\textbf{Student.} The claim is that a convex step of radius $R$ advances at
\begin{equation}\label{eq:claim}
v(R)=v_\infty\left(1-\frac{r_c}{R}\right),\qquad r_c=\frac{\Omega\gamma}{k_BT\sigma},
\end{equation}
if the supersaturation $\sigma$ is small and $R$ is much larger than the adatom diffusion length $x_s$. But bending a step also changes the area that feeds it. Why should curvature enter through $r_c/R$ and nothing else?

\textbf{Lecturer.} A model with one unknown density shows why. Let the step be the rim of a circular island one layer high. Its velocity $v=dR/dt$ is positive for growth, and $v_\infty$ is the velocity of a straight step. The step free energy per length, $\gamma$, is isotropic and independent of $R$, and $\Omega$ is the area that one atom adds to the island.

Atoms arrive with flux $F$ and desorb after a mean time $\tau$, on the island and on the surrounding terrace alike. The adatoms form an ideal gas at temperature $T$, with density $n_0$ in equilibrium with a straight step, and $\sigma>0$ is defined by $F\tau=n_0(1+\sigma)$. We assume that there are no other steps, that no islands nucleate, and that the adatom density is stationary at each $R$.

\textbf{Student.} None of that connects $\gamma$ to the adatoms.

\textbf{Lecturer.} Add one atom to the island. The radius grows by $\Omega/(2\pi R)$, so the rim energy $2\pi R\gamma$ grows by $\Omega\gamma/R$. Measured from equilibrium with a straight step, the chemical potential of a gas of density $n$ is $k_BT\ln(n/n_0)$. Equating the two gives the Gibbs--Thomson relation for the density in equilibrium with the rim,
\begin{equation}\label{eq:gt}
n_R=n_0e^{\Gamma/R}\simeq n_0\left(1+\frac{\Gamma}{R}\right),\qquad \Gamma=\frac{\Omega\gamma}{k_BT}.
\end{equation}
We take $\Gamma/R\ll1$ and use the linear form. The density difference that drives growth is then
\begin{equation}\label{eq:drive}
\Delta=F\tau-n_R=n_0\sigma\left(1-\frac{r_c}{R}\right),\qquad r_c=\frac{\Gamma}{\sigma}.
\end{equation}

\textbf{Student.} That is a density difference. The factor that turns it into a velocity could still depend on $R$.

\textbf{Lecturer.} So we compute that factor. Keep a single cell, the ring $R-w<r<R+w$ straddling the step, with $R\ge w$ and one uniform density $n$. The ring exchanges no atoms with the rest of the surface. From each side the step takes up $\kappa(n-n_R)$ atoms per length and time. The half-width $w$ and the attachment coefficient $\kappa$ are assumed parameters, independent of $R$. The outer and inner parts of the ring have the areas
\begin{equation}\label{eq:areas}
A_\pm=2\pi Rw\left(1\pm\frac{w}{2R}\right),\qquad A_++A_-=4\pi Rw.
\end{equation}
Deposition minus desorption must equal the uptake by the step:
\begin{equation}\label{eq:balance}
4\pi Rw\left(F-\frac{n}{\tau}\right)=4\pi R\,\kappa\,(n-n_R).
\end{equation}
The factor $4\pi R$ cancels, leaving $n=(wF+\kappa n_R)/(\kappa+w/\tau)$. Each attached atom adds the area $\Omega$, so $v=2\Omega\kappa(n-n_R)$. With \eqref{eq:drive},
\begin{equation}\label{eq:ring}
v_{\mathrm{ring}}=\frac{2\Omega\Delta}{1/\kappa+\tau/w}
=\frac{2\Omega n_0\sigma}{1/\kappa+\tau/w}\left(1-\frac{r_c}{R}\right).
\end{equation}
This has exactly the form \eqref{eq:claim} for every $R\ge w$, and the prefactor is the straight-step velocity of the model. Bending adds as much feeding area outside as it removes inside, so the area per length of step stays $2w$.

\textbf{Student.} You built that in by making the density uniform. Diffusing adatoms have a density profile, and it need not be the same on the two sides.

\textbf{Lecturer.} Then let them diffuse, with coefficient $D$ and $x_s=\sqrt{D\tau}$. Assume attachment fast enough to hold $n(R)=n_R$ on both sides. The stationary density obeys
\begin{equation}\label{eq:diff}
D\left(n''+\frac{n'}{r}\right)+F-\frac{n}{\tau}=0,
\end{equation}
is finite at the centre, and tends to $F\tau$ far away. With $z=R/x_s$ and the modified Bessel functions $I_\nu$ and $K_\nu$, the solution is
\begin{equation}\label{eq:profile}
n(r)=F\tau-\Delta\times
\begin{cases}
I_0(r/x_s)/I_0(z), & r<R,\\
K_0(r/x_s)/K_0(z), & r>R.
\end{cases}
\end{equation}
Since $I_0'=I_1$ and $K_0'=-K_1$, the two currents into the step give
\begin{equation}\label{eq:currents}
v_{\mathrm{diff}}=\Omega D\left[n'(R^+)-n'(R^-)\right]
=\frac{\Omega D\Delta}{x_s}\left[\frac{K_1(z)}{K_0(z)}+\frac{I_1(z)}{I_0(z)}\right].
\end{equation}
The Wronskian relation $I_0K_1+I_1K_0=1/z$ reduces this to
\begin{equation}\label{eq:full}
v_{\mathrm{diff}}=v_\infty\left(1-\frac{r_c}{R}\right)g(z),\qquad
g(z)=\frac{1}{2zI_0(z)K_0(z)},\qquad
v_\infty=\frac{2\Omega n_0\sigma x_s}{\tau}.
\end{equation}

\textbf{Student.} So there is an extra function of $R$ after all.

\textbf{Lecturer.} Expand its two contributions for large $z$:
\begin{equation}\label{eq:sides}
\frac{K_1}{K_0}=1+\frac{1}{2z}-\frac{1}{8z^2}+\dots,\qquad
\frac{I_1}{I_0}=1-\frac{1}{2z}-\frac{1}{8z^2}+\dots
\end{equation}
Their mean is
\begin{equation}\label{eq:g}
g(z)=1-\frac{1}{8z^2}+\dots,
\end{equation}
which proves \eqref{eq:claim} for $R\gg x_s$. Now take fast attachment in the ring too, $\kappa\to\infty$, and choose $w=x_s$. The prefactor in \eqref{eq:ring} becomes the $v_\infty$ of \eqref{eq:full}.

\textbf{Student.} You chose $w$ to make that happen.

\textbf{Lecturer.} Yes, that choice fixes the straight-step velocity. With nothing left to adjust, the area factors in \eqref{eq:areas} become $1\pm1/(2z)$, and these are the first-order terms of \eqref{eq:sides}, side by side. The ring thus reproduces the gain outside, the loss inside and their cancellation.

Compared side by side at the same $\Delta$, with $\kappa\to\infty$ and $w=x_s$, the diffusion terms $K_1/K_0$ and $I_1/I_0$ in the plot lie a little below the ring's area factors and approach them as $z$ grows. Each side departs from the straight-step value 1 far more than their mean $g$ does. Even at $z=1$, the smallest radius the ring allows, where diffusion gives 1.43 outside and 0.45 inside, the mean is $g=$ 0.94.

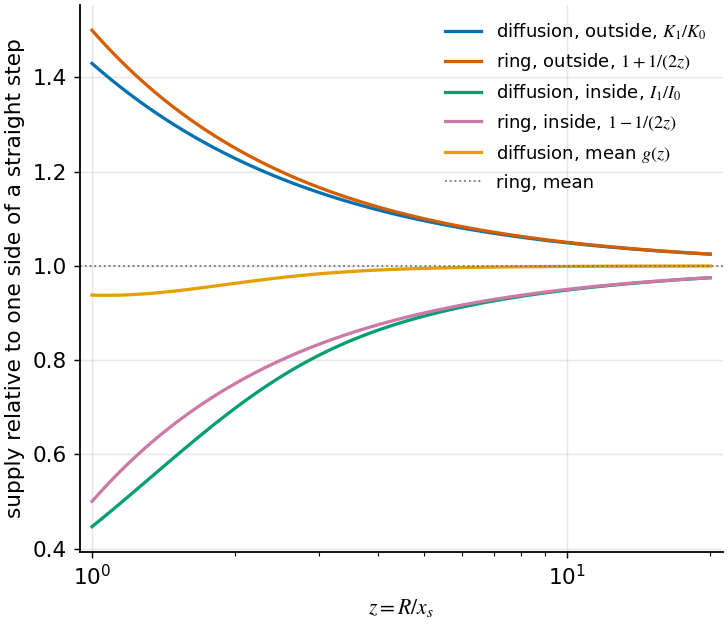

The cancellation needs both sides. If a barrier blocks attachment from the top of the island, the $I_1/I_0$ term drops out of \eqref{eq:currents}. The straight-step velocity is halved, and the factor $1+x_s/(2R)+\dots$ takes the place of $g$.

\textbf{Student.} At a small supersaturation $r_c$ is large, but is it large enough compared with $x_s$?

\textbf{Lecturer.} That depends on the parameters. Take a model surface in the role of Ge(111), at $T=$ 1000 K and $\sigma=$ 0.001, that is 0.1 percent. Assume $\Omega=$ 0.07 nm$^2$, $\gamma=$ 1 eV/nm, $n_0=$ 0.01 nm$^{-2}$, $\tau=$ 0.001 s and $x_s=$ 300 nm. The results belong to this model and are not measured properties of germanium.

We get $\Gamma=$ 0.812 nm, $r_c=$ 812 nm and $v_\infty=$ 0.420 nm/s. A straight step needs 714 s to cross one diffusion length, far longer than the adatom lifetime, as the stationary premise requires. With $\kappa\to\infty$ and $w=x_s$, the ring column below is also the value of \eqref{eq:claim}, and every row satisfies $R\ge w$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$R/r_c$ & $R/x_s$ & $v_{\mathrm{ring}}$ (nm/s) & $v_{\mathrm{diff}}$ (nm/s) & $g$\\
\hline
$1/2$ & 1.35 & -0.4200 & -0.3957 & 0.9422\\
1 & 2.71 & 0 & 0 & 0.9788\\
2 & 5.42 & 0.2100 & 0.2090 & 0.9954\\
4 & 10.8 & 0.3150 & 0.3147 & 0.9989\\
10 & 27.1 & 0.3780 & 0.3779 & 0.9998\\
\hline
\end{tabular}
\end{center}

At $R=2r_c$ the diffusion result lies 0.46 percent below the ring result, and the term $1/(8z^2)$ of \eqref{eq:g} accounts for 0.43 percent.

\textbf{Student.} Suppose the diffusion length is much longer than you assumed.

\textbf{Lecturer.} With an assumed $x_s=$ 30000 nm, the same island has $z=$ 0.0542 and $g=$ 3.04. It moves faster than \eqref{eq:claim} predicts by that factor, and the condition $R\ge w$ of the ring is violated. The critical radius stays where it was: $g$ is positive for every $z$, so the velocity has the sign of $\Delta$. Islands with $R<r_c$ shrink and those with $R>r_c$ grow, which makes $r_c$ an unstable equilibrium.

\textbf{Student.} But that zero came from linearising an exponential.

\textbf{Lecturer.} At $R=r_c$ the exponent in \eqref{eq:gt} equals $\sigma$, so near the critical radius the linearisation is the condition of small supersaturation. If we keep the exponential, both models still give $v\propto\Delta$, now with $\Delta=n_0(1+\sigma-e^{\Gamma/R})$. The velocity vanishes at
\begin{equation}\label{eq:star}
R^*=\frac{\Gamma}{\ln(1+\sigma)}=r_c\left(1+\frac{\sigma}{2}+\dots\right).
\end{equation}
For our model surface $R^*$ exceeds $r_c$ by 0.406 nm, or 0.050 percent.